## How the planar Hall correction responds to a changed condition

A Hall bar with the layer sequence Pt/Co/AlOx carries an alternating current along $x$. The Co layer is magnetized perpendicular to the film, along $+z$ or $-z$, and its planar Hall amplitude is 0.3 times its anomalous Hall amplitude. Low-field harmonic voltages are used to find the two current-induced fields, one along and one across the current. How do the readings, and the fields inferred from them, respond when one condition is changed:

1. the magnetization is reversed;
2. the Hall ratio rises from 0.3 to 0.4;
3. the field across the current changes sign;
4. the anisotropy field doubles;
5. the Hall ratio rises to one half?

### Conventions and premises

All fields are expressed as flux densities. The unit vector of the magnetization is $\mathbf m$, and $s=\pm1$ stands for $\mathbf m$ near $\pm z$. The Hall resistance is

$$R=R_A m_z+2R_P m_xm_y,\qquad r=\frac{R_P}{R_A}.$$

In polar angles the second term is $R_P\sin^2\theta\sin2\varphi$, so $R_A$ and $R_P$ are amplitudes, each half of the corresponding full swing.

The layer is uniformly magnetized and isotropic in the plane, with an effective anisotropy field $H_K>0$. The current is $I_0\sin\omega t$, and it produces the in-plane field $(h_L,h_T)\sin\omega t$. The magnetization follows its equilibrium at each instant. The Hall voltage contains no contribution beyond the two terms of $R$; in particular, thermoelectric voltages are absent. $V_\omega$ denotes the coefficient of $\sin\omega t$ in the voltage, and $V_{2\omega}$ that of $\cos2\omega t$.

With $H_x$ and $H_y$ the applied fields, define

$$B_L=\frac{\partial V_{2\omega}/\partial H_x}{\partial^2V_\omega/\partial H_x^2},\qquad
B_T=\frac{\partial V_{2\omega}/\partial H_y}{\partial^2V_\omega/\partial H_y^2},$$

where each ratio is taken at zero applied field, with the other field component held at zero.

### From tilt to current-induced fields

For a total in-plane field $(b_x,b_y)$, the energy divided by the magnetic moment is

$$-\tfrac12H_K(1-m_x^2-m_y^2)-b_xm_x-b_ym_y.$$

Its minimum lies at $m_x=b_x/H_K$ and $m_y=b_y/H_K$, for either sign of $s$. To second order in the tilt, $m_z=s[1-(m_x^2+m_y^2)/2]$. Hence

$$R=sR_A\left[1-\frac{b_x^2+b_y^2}{2H_K^2}\right]+\frac{2rR_A\,b_xb_y}{H_K^2}.$$

The current-induced field may itself depend on $\mathbf m$. Its change with tilt is at least of first order in the tilt, so it enters $R$ at third order and is dropped here.

Insert $b_x=H_x+h_L\sin\omega t$ and $b_y=H_y+h_T\sin\omega t$. The part of $R$ proportional to $\sin\omega t$ has the coefficient

$$R_1=\frac{R_A}{H_K^2}\left[-s(H_xh_L+H_yh_T)+2r(H_xh_T+H_yh_L)\right].$$

Multiplication by the current gives $I_0R_1\sin^2\omega t=I_0R_1(1-\cos2\omega t)/2$, so $V_{2\omega}=-I_0R_1/2$. The part of $R$ proportional to $\sin^2\omega t$ does not depend on the applied field. It therefore leaves the first-harmonic curvature at $-sI_0R_A/H_K^2$ for both directions. Division, with $1/s=s$, yields

$$-2B_L=h_L-2rs\,h_T,\qquad -2B_T=h_T-2rs\,h_L.$$

For $|r|\neq\tfrac12$ these two equations have the solution

$$h_L=-\frac{2(B_L+2rsB_T)}{1-4r^2},\qquad
h_T=-\frac{2(B_T+2rsB_L)}{1-4r^2}.$$

### A form suited to prediction

Let $a_L=-2B_L$ and $a_T=-2B_T$. These apparent fields are what the readings would give if the planar Hall term were ignored.

The damping-like field points along $\pm\mathbf m\times\hat y$ and therefore reverses with $s$. The field-like field points along $\pm\hat y$ and does not. Write $h_L=sD$ and $h_T=F$, where $D$ and $F$ carry their own signs. Then

$$a_L=s(D-2rF),\qquad a_T=F-2rD.$$

The sum and the difference separate:

$$sa_L+a_T=(1-2r)(D+F),\qquad sa_L-a_T=(1+2r)(D-F).$$

For positive $r$ below one half, the planar Hall effect shrinks the sum and stretches the difference.

The model Hall bar has assumed amplitudes $D$ = 3 mT and $F$ = 2 mT. With $s=+1$ and $r$ = 0.3, the readings are $B_L$ = −0.900 mT and $B_T$ = −0.100 mT. The apparent fields are $a_L$ = 1.80 mT and $a_T$ = 0.200 mT. Both are smaller than the true fields, and the correction restores 3 mT and 2 mT. This is the reference state for every change below. All field values are those of the model.

### Change 1: the magnetization is reversed

**Reasoning.** The damping-like field reverses and the field-like field stays. In $a_L$ both terms carry the factor $s$, so $B_L$ changes sign at constant magnitude. In $a_T$ the factor $s$ has cancelled, so $B_T$ is unchanged. The sign in the correction must be reversed together with the magnetization; otherwise the cross terms enter with the wrong sign.

**Calculation.** The apparent fields become $a_L$ = −1.80 mT and $a_T$ = 0.200 mT. With $s=-1$ the correction gives $h_L$ = −3 mT and $h_T$ = 2 mT, as the symmetry requires. If $s=+1$ is kept by mistake, the same readings give −2.62 mT and −1.38 mT. The field across the current then comes out with the wrong sign.

### Change 2: the Hall ratio rises

**Reasoning.** Keep $D$, $F$ and $s=+1$, and let $r$ grow by $\Delta r$. The apparent fields change by

$$\Delta a_L=-2F\,\Delta r,\qquad \Delta a_T=-2D\,\Delta r.$$

Both fall, because $D$ and $F$ are positive. The transverse apparent field falls more, because $D>F$. It passes through zero at $r=F/(2D)$, which is 0.333 here. This value lies between the old and the new ratio, so the apparent transverse field must change sign although no torque has changed.

The plot below shows both apparent fields against the Hall ratio for $s=+1$, with $D$ = 3 mT and $F$ = 2 mT held fixed. Both fall linearly, $a_T$ more steeply than $a_L$, and only $a_T$ passes through zero between the two marked ratios.

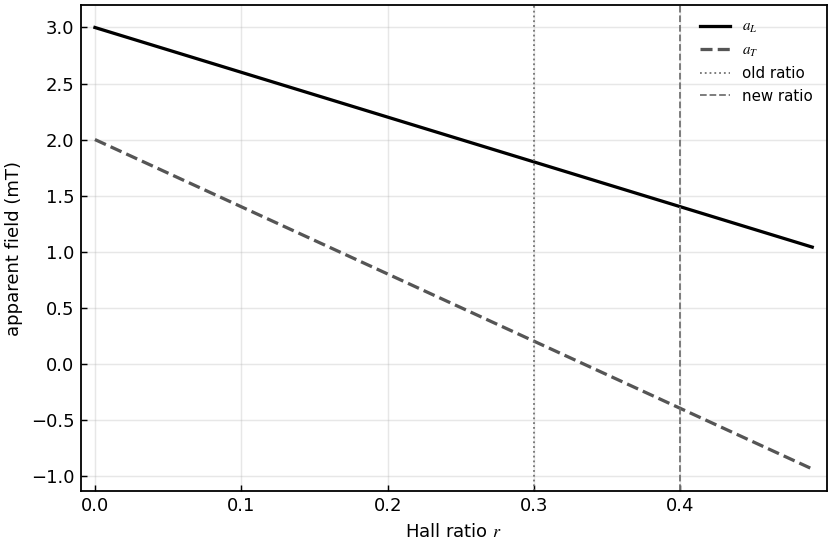

**Calculation.** At $r$ = 0.4 the apparent fields are $a_L$ = 1.40 mT and $a_T$ = −0.400 mT. Their changes are −0.400 mT and −0.600 mT. The correction with the new ratio returns the original $D$ and $F$.

If the old ratio is kept in the correction, the inferred sum $D+F$ is multiplied by $(1-2r')/(1-2r)$ and the inferred difference $D-F$ by $(1+2r')/(1+2r)$, where $r'$ is the new ratio. These factors are 0.500 and 1.12. The inferred fields are then 1.81 mT along and 0.688 mT across the current, both too small.

### Change 3: the field across the current changes sign

**Reasoning.** Return to $r$ = 0.3 and $s=+1$, and replace $F$ by $-F$. The cross term in $a_L$ formerly subtracted from $D$ and now adds to it. In $a_T$ the two terms now have the same sign. Both apparent fields therefore exceed the true ones in magnitude, and the correction has to reduce them.

**Calculation.** The apparent fields are $a_L$ = 4.20 mT and $a_T$ = −3.80 mT, while the true fields are 3 mT and −2 mT. The reversal of $F$ shifts the longitudinal apparent field by $4rF$ = 2.40 mT, although the longitudinal field itself is unchanged.

### Change 4: the anisotropy field doubles

**Reasoning.** Keep the Hall amplitudes, the current and the current-induced fields. A stiffer magnetization tilts half as far under each field. The second-harmonic slope contains a product of two tilts, one from the applied field and one from the current. The first-harmonic curvature contains the square of the tilt from the applied field. Both scale as $1/H_K^2$, so their ratio stays constant.

**Calculation.** Each slope and each curvature falls to $1/4$ of its former value. The changes of $B_L$, $B_T$, $h_L$ and $h_T$ are zero.

### Change 5: the Hall ratio rises to one half

**Reasoning.** The factor $1-2r$ multiplies the sum $D+F$ in the readings. As $r$ approaches one half, the readings lose their information about this sum, and a reading error in it is amplified by $1/(1-2r)$. At $r=\tfrac12$ both readings contain the difference $D-F$ alone, and the two fields cannot be separated.

**Calculation.** Suppose that, for $s=+1$, both apparent fields are read 0.1 mT too high. Each inferred field is then too high by 0.250 mT at $r$ = 0.3 and by 0.500 mT at $r$ = 0.4. At $r=\tfrac12$ the error-free apparent fields are 1 mT and −1 mT. Adding any common amount to $D$ and $F$ leaves both values unchanged.

### Summary of the responses

| Condition | $a_L$ (mT) | $a_T$ (mT) | $h_L$ (mT) | $h_T$ (mT) |
|---|---:|---:|---:|---:|
| reference state | 1.80 | 0.200 | 3 | 2 |
| magnetization reversed | −1.80 | 0.200 | −3 | 2 |
| $r$ raised to 0.4 | 1.40 | −0.400 | 3 | 2 |
| $F$ reversed | 4.20 | −3.80 | 3 | −2 |
| $H_K$ doubled | 1.80 | 0.200 | 3 | 2 |
| $r$ raised to $1/2$ | 1 | −1 | undetermined | undetermined |

